\section*{Question}

\textbf{Which transform gives the diffusion current to a cylinder, and does that current level off?}

I am modelling chronoamperometry at a carbon fibre microelectrode. I treat the fibre as a long cylinder of radius $a$ in a solution with a uniform reactant concentration $c^*$, and at $t=0$ a potential step brings the concentration at the surface to zero. When I look for a limiting current from the steady diffusion equation, I get a logarithm that I cannot match to the bulk concentration. When I try a Hankel transform, the kernel $J_0(kr)$ does not vanish at $r=a$ for general $k$. How is this problem solved, what is the flux at short and at long times, and is there a plateau that I should wait for?

\section*{Answer}

The transform that fits the outside of a cylinder is Weber's. It gives the flux as a single integral, which decreases to zero like $1/\ln t$, so there is no plateau. The ten problems below build this result and apply it to your fibre.

\textbf{Premises and notation.} The cylinder is infinitely long and the solution fills the region $r>a$. The reactant moves by Fick diffusion with a constant coefficient $D$, without convection, migration or reaction in the solution. Its concentration $c(r,t)$ is bounded, equals $c^*$ at $t=0$, vanishes at $r=a$ for $t>0$, and tends to $c^*$ as $r\to\infty$ at each fixed time. The flux density $j$ is counted positive towards the cylinder, so $j=D\,\partial c/\partial r$ at $r=a$. Define
\begin{equation}
x=\frac{r}{a},\qquad T=\frac{Dt}{a^2},\qquad \theta=\frac{c}{c^*},\qquad \phi=1-\theta .
\end{equation}
With subscripts $x$ and $T$ for partial derivatives, the depletion $\phi$ obeys
\begin{equation}\label{eq:pde}
\phi_T=\frac1x\,(x\phi_x)_x,\qquad \phi(x,0)=0,\qquad \phi(1,T)=1,\qquad \phi(\infty,T)=0 ,
\end{equation}
and the quantity sought is the reduced flux
\begin{equation}
f(T)=\frac{ja}{Dc^*}=\theta_x(1,T)=-\phi_x(1,T).
\end{equation}
The symbols $J_0$, $Y_0$, $K_0$ and $K_1$ denote the standard Bessel and modified Bessel functions, and $\gamma=0.5772$ is Euler's constant.

\subsection*{Problem 1. The steady equation and a bound}

Show that no time-independent profile meets both boundary conditions. Then bound $\phi$ by the solution for a plane, and deduce a lower bound on $f$.

\textbf{Solution.} A steady profile satisfies $(x\theta_x)_x=0$, so $\theta=A+B\ln x$. The condition at the surface gives $A=0$. What remains is zero for $B=0$ and unbounded for $B\neq0$, and in neither case does it tend to 1. This is the obstacle you met, and it means that the time dependence must be kept.

Now take the function
\begin{equation}
\psi(x,T)=\operatorname{erfc}\frac{x-1}{2\sqrt T},
\end{equation}
which has the initial and boundary values of $\phi$ and solves the planar equation $\psi_T=\psi_{xx}$. Because $\psi_x<0$, it satisfies $\psi_T-\psi_{xx}-\psi_x/x>0$. The comparison principle for bounded solutions of the diffusion equation then gives $0\le\phi\le\psi$. Since $\phi$ and $\psi$ agree at $x=1$, the depletion falls away from the surface at least as steeply as $\psi$:
\begin{equation}\label{eq:bound}
f(T)\ge-\psi_x(1,T)=\frac{1}{\sqrt{\pi T}} .
\end{equation}
The bound $\phi\le\psi$ also shows that $\phi$ has Gaussian decay in $x$ at each fixed $T$. By the interior estimates for the diffusion equation, its derivatives share this decay.

\subsection*{Problem 2. The kernel}

Find the radial eigenfunctions that vanish at $x=1$, their slope there, and the transform pair that they generate.

\textbf{Solution.} For $u>0$ the equation $(xW_x)_x=-u^2xW$ is Bessel's equation of order zero, with solutions $J_0(ux)$ and $Y_0(ux)$. The axis lies outside the domain, so $Y_0$ is admissible, and the combination
\begin{equation}\label{eq:kernel}
W(u,x)=J_0(u)\,Y_0(ux)-Y_0(u)\,J_0(ux)
\end{equation}
vanishes at $x=1$ for every $u$. The Wronskian $J_0(z)Y_0'(z)-Y_0(z)J_0'(z)=2/(\pi z)$ gives a slope that is independent of $u$:
\begin{equation}\label{eq:slope}
W(u,1)=0,\qquad W_x(u,1)=\frac{2}{\pi}.
\end{equation}
Write $J_0(u)=M\cos\eta$ and $Y_0(u)=M\sin\eta$, with
\begin{equation}
M^2(u)=J_0^2(u)+Y_0^2(u).
\end{equation}
This is positive, since a common zero of $J_0$ and $Y_0$ would make the Wronskian vanish. The large-argument forms of the Bessel functions give, as $x\to\infty$,
\begin{equation}
W(u,x)\simeq M\sqrt{\frac{2}{\pi ux}}\;\sin\left(ux-\frac{\pi}{4}-\eta\right).
\end{equation}
Sine waves of unit amplitude on a half-line are normalised to $(\pi/2)\,\delta(u-u')$. With the weight $x$, the functions $W$ are therefore normalised to $(M^2/u)\,\delta(u-u')$, which fixes the weight in the pair
\begin{equation}\label{eq:pair}
\hat g(u)=\int_1^\infty g(x)\,W(u,x)\,x\,dx,\qquad
g(x)=\int_0^\infty \hat g(u)\,W(u,x)\,\frac{u\,du}{M^2(u)} .
\end{equation}
Weber's integral theorem states that this inversion holds for $x>1$ if $g$ is continuously differentiable and $\sqrt x\,|g|$ is integrable over $x>1$.

\subsection*{Problem 3. Solving the transformed equation}

Apply the Weber transform to the diffusion problem and invert it.

\textbf{Solution.} The concentration $\theta$ tends to 1 at infinity and fails the integrability condition. The depletion $\phi$ meets it, by Problem 1, so we transform $\phi$. Multiply \eqref{eq:pde} by $xW$ and integrate twice by parts:
\begin{equation}
\hat\phi_T=\Big[xW\phi_x-xW_x\phi\Big]_{1}^{\infty}+\int_1^\infty\phi\,(xW_x)_x\,dx .
\end{equation}
The bracket vanishes at infinity because of the Gaussian decay. At $x=1$ the unknown slope $\phi_x$ is multiplied by $W=0$ and drops out, while the known value $\phi=1$ is multiplied by the slope in \eqref{eq:slope}. The remaining integral is $-u^2\hat\phi$. Hence
\begin{equation}
\hat\phi_T=\frac{2}{\pi}-u^2\hat\phi,\qquad \hat\phi(u,0)=0,
\end{equation}
with the solution
\begin{equation}
\hat\phi(u,T)=\frac{2}{\pi u^2}\left(1-e^{-Tu^2}\right).
\end{equation}
The inversion formula in \eqref{eq:pair} gives, for $x>1$,
\begin{equation}\label{eq:phi}
\phi(x,T)=\frac{2}{\pi}\int_0^\infty\left(1-e^{-Tu^2}\right)\frac{W(u,x)}{M^2(u)}\,\frac{du}{u}.
\end{equation}
The flux cannot yet be read off. Since $uM^2\to2/\pi$ at large $u$, differentiating under the integral sign at $x=1$ would produce an integrand that tends to a constant. The part without the exponential has to be summed first.

\subsection*{Problem 4. The time-independent part}

Prove that, for $x>1$,
\begin{equation}\label{eq:one}
\frac{2}{\pi}\int_0^\infty\frac{W(u,x)}{M^2(u)}\,\frac{du}{u}=1,
\end{equation}
and obtain the concentration profile.

\textbf{Solution.} With the Hankel function $H_0^{(1)}=J_0+iY_0$, define
\begin{equation}
R(z)=\frac{H_0^{(1)}(zx)}{H_0^{(1)}(z)}=\frac{K_0(-izx)}{K_0(-iz)} .
\end{equation}
For real $u>0$, multiplying numerator and denominator by $J_0(u)-iY_0(u)$ shows that $\operatorname{Im}R(u)=W/M^2$. The second form shows that $R(-u)$ is the complex conjugate of $R(u)$. Because $K_0$ has no zeros in the closed right half-plane, $R$ has no poles on or above the real axis. As $z\to0$, numerator and denominator have the same logarithmic divergence, so $R\to1$. For large $|z|$ in the upper half-plane, $R\simeq x^{-1/2}e^{iz(x-1)}$.

Integrate $R(z)/z$ along the real axis, pass above the origin on a small semicircle, and close with a large semicircle in the upper half-plane. The large arc contributes zero in the limit by Jordan's lemma, because $x>1$. The small arc is run clockwise and contributes $-i\pi$. On the two halves of the real axis the real parts of $R$ cancel and the imaginary parts add. Cauchy's theorem thus gives
\begin{equation}
2i\int_0^\infty\operatorname{Im}R(u)\,\frac{du}{u}-i\pi=0,
\end{equation}
which is \eqref{eq:one}. Subtracting \eqref{eq:phi} from it leaves
\begin{equation}\label{eq:theta}
\theta(x,T)=\frac{2}{\pi}\int_0^\infty e^{-Tu^2}\,\frac{W(u,x)}{M^2(u)}\,\frac{du}{u}.
\end{equation}
Each mode in this integral vanishes at the surface and decays at the rate $u^2$, and \eqref{eq:one} is the statement that the modes add up to the uniform initial state.

\subsection*{Problem 5. The flux}

Find $j(t)$ and show that its integral converges for every $T>0$.

\textbf{Solution.} Differentiate \eqref{eq:theta} with respect to $x$ and use \eqref{eq:slope}:
\begin{equation}\label{eq:f}
f(T)=\int_0^\infty w(u)\,e^{-Tu^2}\,du,\qquad w(u)=\frac{4}{\pi^2\,u\,M^2(u)} .
\end{equation}
At large $u$ the weight $w$ tends to $2/\pi$, and the Gaussian secures convergence. At small $u$ put
\begin{equation}
\lambda(u)=2\ln\frac u2+2\gamma .
\end{equation}
Then $J_0=1+O(u^2)$ and $Y_0=\lambda/\pi+O(u^2\ln u)$, so that
\begin{equation}\label{eq:w0}
w(u)=w_0(u)\left[1+O(u^2)\right],\qquad w_0(u)=\frac{4}{u\,(\pi^2+\lambda^2)} .
\end{equation}
This diverges like $1/(u\ln^2u)$, which has the primitive $-1/\ln u$ and is integrable at the origin. On any bounded interval of $x\ge1$, the derivative $W_x$ is bounded uniformly in $u$, so dominated convergence justifies the differentiation. In the original variables the result is
\begin{equation}\label{eq:j}
\boxed{\;j(t)=\frac{4Dc^*}{\pi^2a}\int_0^\infty\frac{e^{-Tu^2}}{J_0^2(u)+Y_0^2(u)}\,\frac{du}{u},\qquad T=\frac{Dt}{a^2}\;}
\end{equation}
for all $t>0$ under the stated premises.

\subsection*{Problem 6. Short times}

Expand $f$ for $T\to0$ by way of its Laplace transform.

\textbf{Solution.} Let a bar denote the Laplace transform in $T$, with variable $s$, and put $q=\sqrt s$ with positive real part. Equation \eqref{eq:pde} becomes $(x\bar\phi_x)_x=q^2x\bar\phi$, with $\bar\phi=1/s$ at $x=1$. The decaying solution is $\bar\phi=K_0(qx)/[sK_0(q)]$. Using $K_0'=-K_1$, and transforming \eqref{eq:f} under the integral sign, we have two expressions for the same function:
\begin{equation}\label{eq:laplace}
\bar f(s)=\int_0^\infty\frac{w(u)\,du}{s+u^2}=\frac{\rho(q)}{q},\qquad \rho(q)=\frac{K_1(q)}{K_0(q)} .
\end{equation}
The relation $K_1'=-K_0-K_1/q$ turns into a Riccati equation for the ratio,
\begin{equation}
\rho'=\rho^2-\frac{\rho}{q}-1 .
\end{equation}
By the large-argument expansions of $K_0$ and $K_1$, the ratio has an asymptotic series $\rho\sim1+b_1/q+b_2/q^2+b_3/q^3+\dots$, uniformly for $|\arg q|\le\pi/2$. Equating the first three powers of $1/q$ gives
\begin{equation}
0=2b_1-1,\qquad -b_1=2b_2+b_1^2-b_1,\qquad -2b_2=2b_3+2b_1b_2-b_2 ,
\end{equation}
so $b_1=1/2$, $b_2=-1/8$ and $b_3=1/8$. Therefore
\begin{equation}
\bar f(s)=\frac{1}{s^{1/2}}+\frac{1}{2s}-\frac{1}{8s^{3/2}}+\frac{1}{8s^2}+O(s^{-5/2}).
\end{equation}
The transform is analytic off the negative real axis, so the inversion contour can be bent into a loop around that axis on which $|s|\ge1/T$. For small $T$ the expansion holds along the whole loop. Hankel's integral for the gamma function turns each $s^{-\nu}$ into $T^{\nu-1}/\Gamma(\nu)$, and scaling $s$ by $1/T$ shows that the remainder is of order $T^{3/2}$:
\begin{equation}\label{eq:short}
f(T)=\frac{1}{\sqrt{\pi T}}+\frac12-\frac14\sqrt{\frac{T}{\pi}}+\frac{T}{8}+O(T^{3/2}).
\end{equation}
The first term is the planar flux $j=c^*\sqrt{D/(\pi t)}$, the Cottrell law, which is the lower bound \eqref{eq:bound}. The second adds the constant $Dc^*/(2a)$ and is the first effect of curvature. It belongs to an expansion about $T=0$ and carries no information about the limit $T\to\infty$.

\subsection*{Problem 7. Long times}

Expand $f$ for $T\to\infty$.

\textbf{Solution.} First replace $w$ by $w_0$ in \eqref{eq:f}. For $u\le1$ the difference is $O(u)$ by \eqref{eq:w0}, and it contributes $O(1/T)$ to the integral. For $u\ge1$ both weights are bounded, and their contribution is $O(e^{-T})$. Next, since $d\lambda/du=2/u$, the weight $w_0$ has the elementary primitive
\begin{equation}\label{eq:G}
G(u)=1+\frac{2}{\pi}\arctan\frac{\lambda(u)}{\pi},
\end{equation}
which rises from 0 at $u=0$ to 2 at infinity. Integrate by parts and substitute $v=Tu^2$:
\begin{equation}\label{eq:parts}
\int_0^\infty w_0\,e^{-Tu^2}\,du=\int_0^\infty 2Tu\,G\,e^{-Tu^2}\,du=\int_0^\infty G\,e^{-v}\,dv .
\end{equation}
In the new variable,
\begin{equation}
\lambda=\ln v-L,\qquad L=\ln(4T)-2\gamma ,
\end{equation}
so the large parameter is $L$. The values of $v$ with $|\ln v|>L/2$ contribute $O(e^{-L/2})$, because $G$ is bounded. For the others $\lambda$ is negative, and
\begin{equation}
G=\frac{2}{\pi}\arctan\frac{\pi}{L-\ln v}
=\frac{2}{L}+\frac{2\ln v}{L^2}+\frac{2\ln^2v-2\pi^2/3}{L^3}+O\!\left(\frac{1+|\ln v|^3}{L^4}\right).
\end{equation}
Extending the integrals of these terms to all $v>0$ again changes them by amounts exponentially small in $L$. They are then derivatives of the gamma function at 1:
\begin{equation}
\int_0^\infty e^{-v}\ln v\,dv=-\gamma,\qquad \int_0^\infty e^{-v}\ln^2v\,dv=\gamma^2+\frac{\pi^2}{6}.
\end{equation}
The error $O(1/T)$ from the first step is smaller than every power of $1/L$, so
\begin{equation}\label{eq:long}
f(T)=\frac{2}{L}-\frac{2\gamma}{L^2}+\frac{2\gamma^2-\pi^2/3}{L^3}+O(L^{-4}).
\end{equation}
The leading term is $f\simeq2/[\ln(4T)-2\gamma]$. Its relative error is of order $1/L$, and so it shrinks logarithmically with time.

\subsection*{Problem 8. What replaces the steady state}

Show that the flux never becomes constant, and find the profile at fixed $x$ for long times.

\textbf{Solution.} The weight $w$ is positive, so
\begin{equation}
f'(T)=-\int_0^\infty u^2\,w(u)\,e^{-Tu^2}\,du<0
\end{equation}
at every $T>0$. The flux decreases strictly, and by \eqref{eq:long} its limit is zero.

For the profile, note that $W$ solves a linear differential equation containing the parameter $u^2$, with the initial data \eqref{eq:slope} that are independent of $u$. It is therefore analytic in $u^2$, and at $u=0$ it reduces to the steady solution with those data, $(2/\pi)\ln x$. Thus $(\pi/2)W=\ln x+O(u^2)$ at fixed $x$. The integrand of \eqref{eq:theta} is $(\pi/2)\,W\,w\,e^{-Tu^2}$, and the correction contributes $O(1/T)$ by the estimate used in Problem 7. Hence
\begin{equation}\label{eq:profile}
\theta(x,T)=f(T)\ln x+O(1/T)\qquad\text{at fixed }x .
\end{equation}
Your logarithm is the shape of the profile near the cylinder, but its amplitude keeps falling. At any fixed radius $\theta\to0$ as $T\to\infty$, whereas at any fixed time $\theta\to1$ as $x\to\infty$. The two limits do not commute, and no steady state connects the surface to the bulk.

The leading term of \eqref{eq:long} can be rewritten as
\begin{equation}
j\simeq\frac{Dc^*}{a\ln(r_*/a)},\qquad r_*=2e^{-\gamma}\sqrt{Dt}=1.12\,\sqrt{Dt}.
\end{equation}
This is the flux of the steady profile $c=c^*\ln(r/a)/\ln(r_*/a)$, which reaches the bulk value at the radius $r_*$. That radius grows without bound, and the flux falls accordingly.

\subsection*{Problem 9. Values between the limits}

Bring \eqref{eq:f} into a form with a bounded integrand, evaluate it, and compare it with the limiting forms.

\textbf{Solution.} Cutting the integral off at a small $u=\epsilon$ would lose about $G(\epsilon)\simeq1/|\ln\epsilon|$, which vanishes slowly as $\epsilon\to0$. Instead, subtract $w_0$ and add its integral back in the form \eqref{eq:parts}:
\begin{equation}\label{eq:num}
f(T)=\int_0^\infty\Big[w(u)-w_0(u)+2Tu\,G(u)\Big]e^{-Tu^2}\,du .
\end{equation}
No term has been dropped, and the integrand now tends to zero at $u=0$. Quadrature gives the second column below. The long-time forms need $L>0$, that is $T>e^{2\gamma}/4=0.793$, and are listed from $T=10$ on.

\begin{center}
\begin{tabular}{ccccc}
\hline
$T$ & $f$ from \eqref{eq:num} & $(\pi T)^{-1/2}+1/2$ & $2/L$ & three terms of \eqref{eq:long}\\
\hline
0.01 & 6.129 & 6.142 & -- & --\\
1 & 0.9838 & 1.064 & -- & --\\
10 & 0.5339 & 0.6784 & 0.7891 & 0.4483\\
100 & 0.3456 & 0.5564 & 0.4135 & 0.3410\\
10000 & 0.1959 & 0.5056 & 0.2118 & 0.1957\\
\hline
\end{tabular}
\end{center}

The two-term short-time form is too high by 0.21\,\% at $T=0.01$ and by 8.2\,\% at $T=1$. At $T=10$ it is too high by 27\,\%, and $2/L$ is too high by 48\,\%. At $T=10000$ the form $2/L$ still exceeds $f$ by 8.1\,\%, while the three terms of \eqref{eq:long} fall short by 0.09\,\%. By $T=100$ the flux has already dropped below $1/2$, the constant of the short-time form.

The flux keeps falling where the two-term short-time form levels off at $1/2$, yet it stays above the Cottrell flux of a plane at all times. The figure shows these three against $T$ on logarithmic axes, with $f$ from \eqref{eq:num}. The points are the long-time forms of the table at $T=10$, 100 and 10000: $2/L$ approaches the curve slowly from above, and the three terms of \eqref{eq:long} approach it much faster from below.

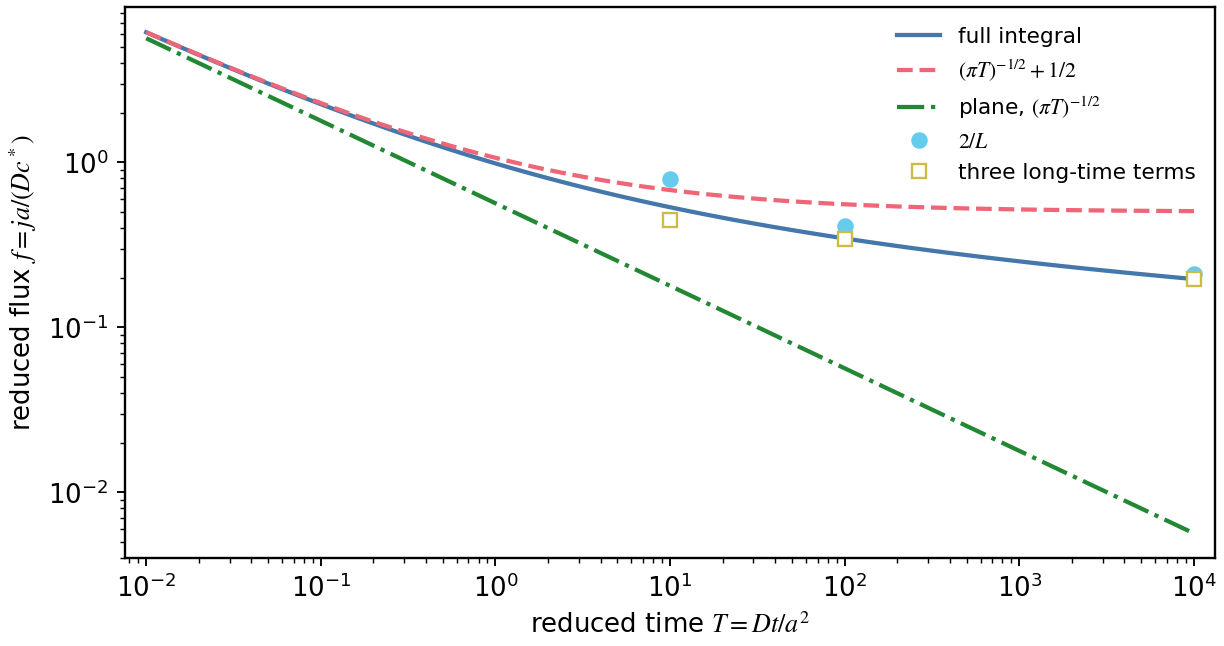

\subsection*{Problem 10. The carbon fibre}

Take a model fibre with the assumed radius $a=5\,\mu\mathrm{m}$, in a solution with the assumed values $D=1000\,\mu\mathrm{m}^2/\mathrm{s}$ and $c^*=1\,\mathrm{mol/m^3}$. Assume that each molecule reaching the surface transfers $n=1$ electron, and consider a section of assumed length $\ell=1$ mm of the infinitely long fibre. All the numbers that follow belong to this model.

(a) Find the magnitude of the faradaic current from 0.001 s to 10 s after the step. (b) Show how $D$ and $a$ follow from the start of the transient. (c) Find how long it takes for the current at 1 s to halve.

\textbf{Solution.} (a) The section has the area $2\pi a\ell$. With the Faraday constant $F$, the current is
\begin{equation}\label{eq:current}
I(t)=2\pi a\ell\,nF\,j=I_0\,f\!\left(\frac{Dt}{a^2}\right),\qquad I_0=2\pi nFDc^*\ell .
\end{equation}
The radius cancels from the current scale $I_0=0.606\,\mu\mathrm{A}$ and sets the time scale $a^2/D=25$ ms. The table gives $I$ from \eqref{eq:num}, together with the Cottrell current $I_{\mathrm C}=I_0/\sqrt{\pi T}$ of a plane of the same area.

\begin{center}
\begin{tabular}{ccccc}
\hline
$t$ (s) & $T$ & $f$ & $I$ ($\mu$A) & $I_{\mathrm C}$ ($\mu$A)\\
\hline
0.001 & 0.0400 & 3.30 & 2.00 & 1.71\\
0.01 & 0.400 & 1.33 & 0.808 & 0.541\\
0.1 & 4 & 0.664 & 0.403 & 0.171\\
1 & 40 & 0.404 & 0.245 & 0.0541\\
10 & 400 & 0.282 & 0.171 & 0.0171\\
\hline
\end{tabular}
\end{center}

The current exceeds the planar value, as \eqref{eq:bound} requires. The ratio $I/I_{\mathrm C}$ is 1.17 in the first row and 10.0 in the last.

(b) For $t\ll a^2/D$, inserting \eqref{eq:short} into \eqref{eq:current} gives
\begin{equation}
I=\frac{S}{\sqrt t}+I_1+O(\sqrt t),\qquad S=2nFc^*a\ell\sqrt{\pi D},\qquad I_1=\pi nFDc^*\ell .
\end{equation}
A plot of $I$ against $t^{-1/2}$ thus has a straight asymptote at short times, here with the slope $S=54.1\,\mathrm{nA\,s^{1/2}}$ and the intercept $I_1=303$ nA. If $n$, $c^*$ and $\ell$ are known, the intercept gives the diffusion coefficient and the slope then gives the radius:
\begin{equation}
D=\frac{I_1}{\pi nFc^*\ell},\qquad a=\frac{S\sqrt{\pi D}}{2I_1}.
\end{equation}
The intercept is no limiting current, for the current at 1 s already lies below it.

(c) Between 1 s and 10 s the current falls to 0.698 of its value, while the Cottrell current falls to 0.316 of its value. Over the same interval the leading term of \eqref{eq:profile} puts the concentration at $r=2a$ first at $0.28\,c^*$ and then at $0.20\,c^*$, so the solution next to the fibre is still being depleted.

Half the current at 1 s corresponds to $f=0.202$. Setting the three terms of \eqref{eq:long} equal to this value and taking the root at large $L$ gives $L=9.12$, and hence the estimate
\begin{equation}
t=\frac{a^2}{4D}\,e^{L+2\gamma}=181\ \mathrm{s}.
\end{equation}
At that time the full integral \eqref{eq:num} gives 0.5005 of the current at 1 s, which confirms the estimate. A Cottrell current halves when the time is multiplied by 4; here the time has to be multiplied by about 181. The decay is slow, but by Problem 8 it does not stop, and the current to the model fibre tends to zero as
\begin{equation}
I(t)\simeq\frac{4\pi nFDc^*\ell}{\ln(4Dt/a^2)-2\gamma}\qquad(t\to\infty).
\end{equation}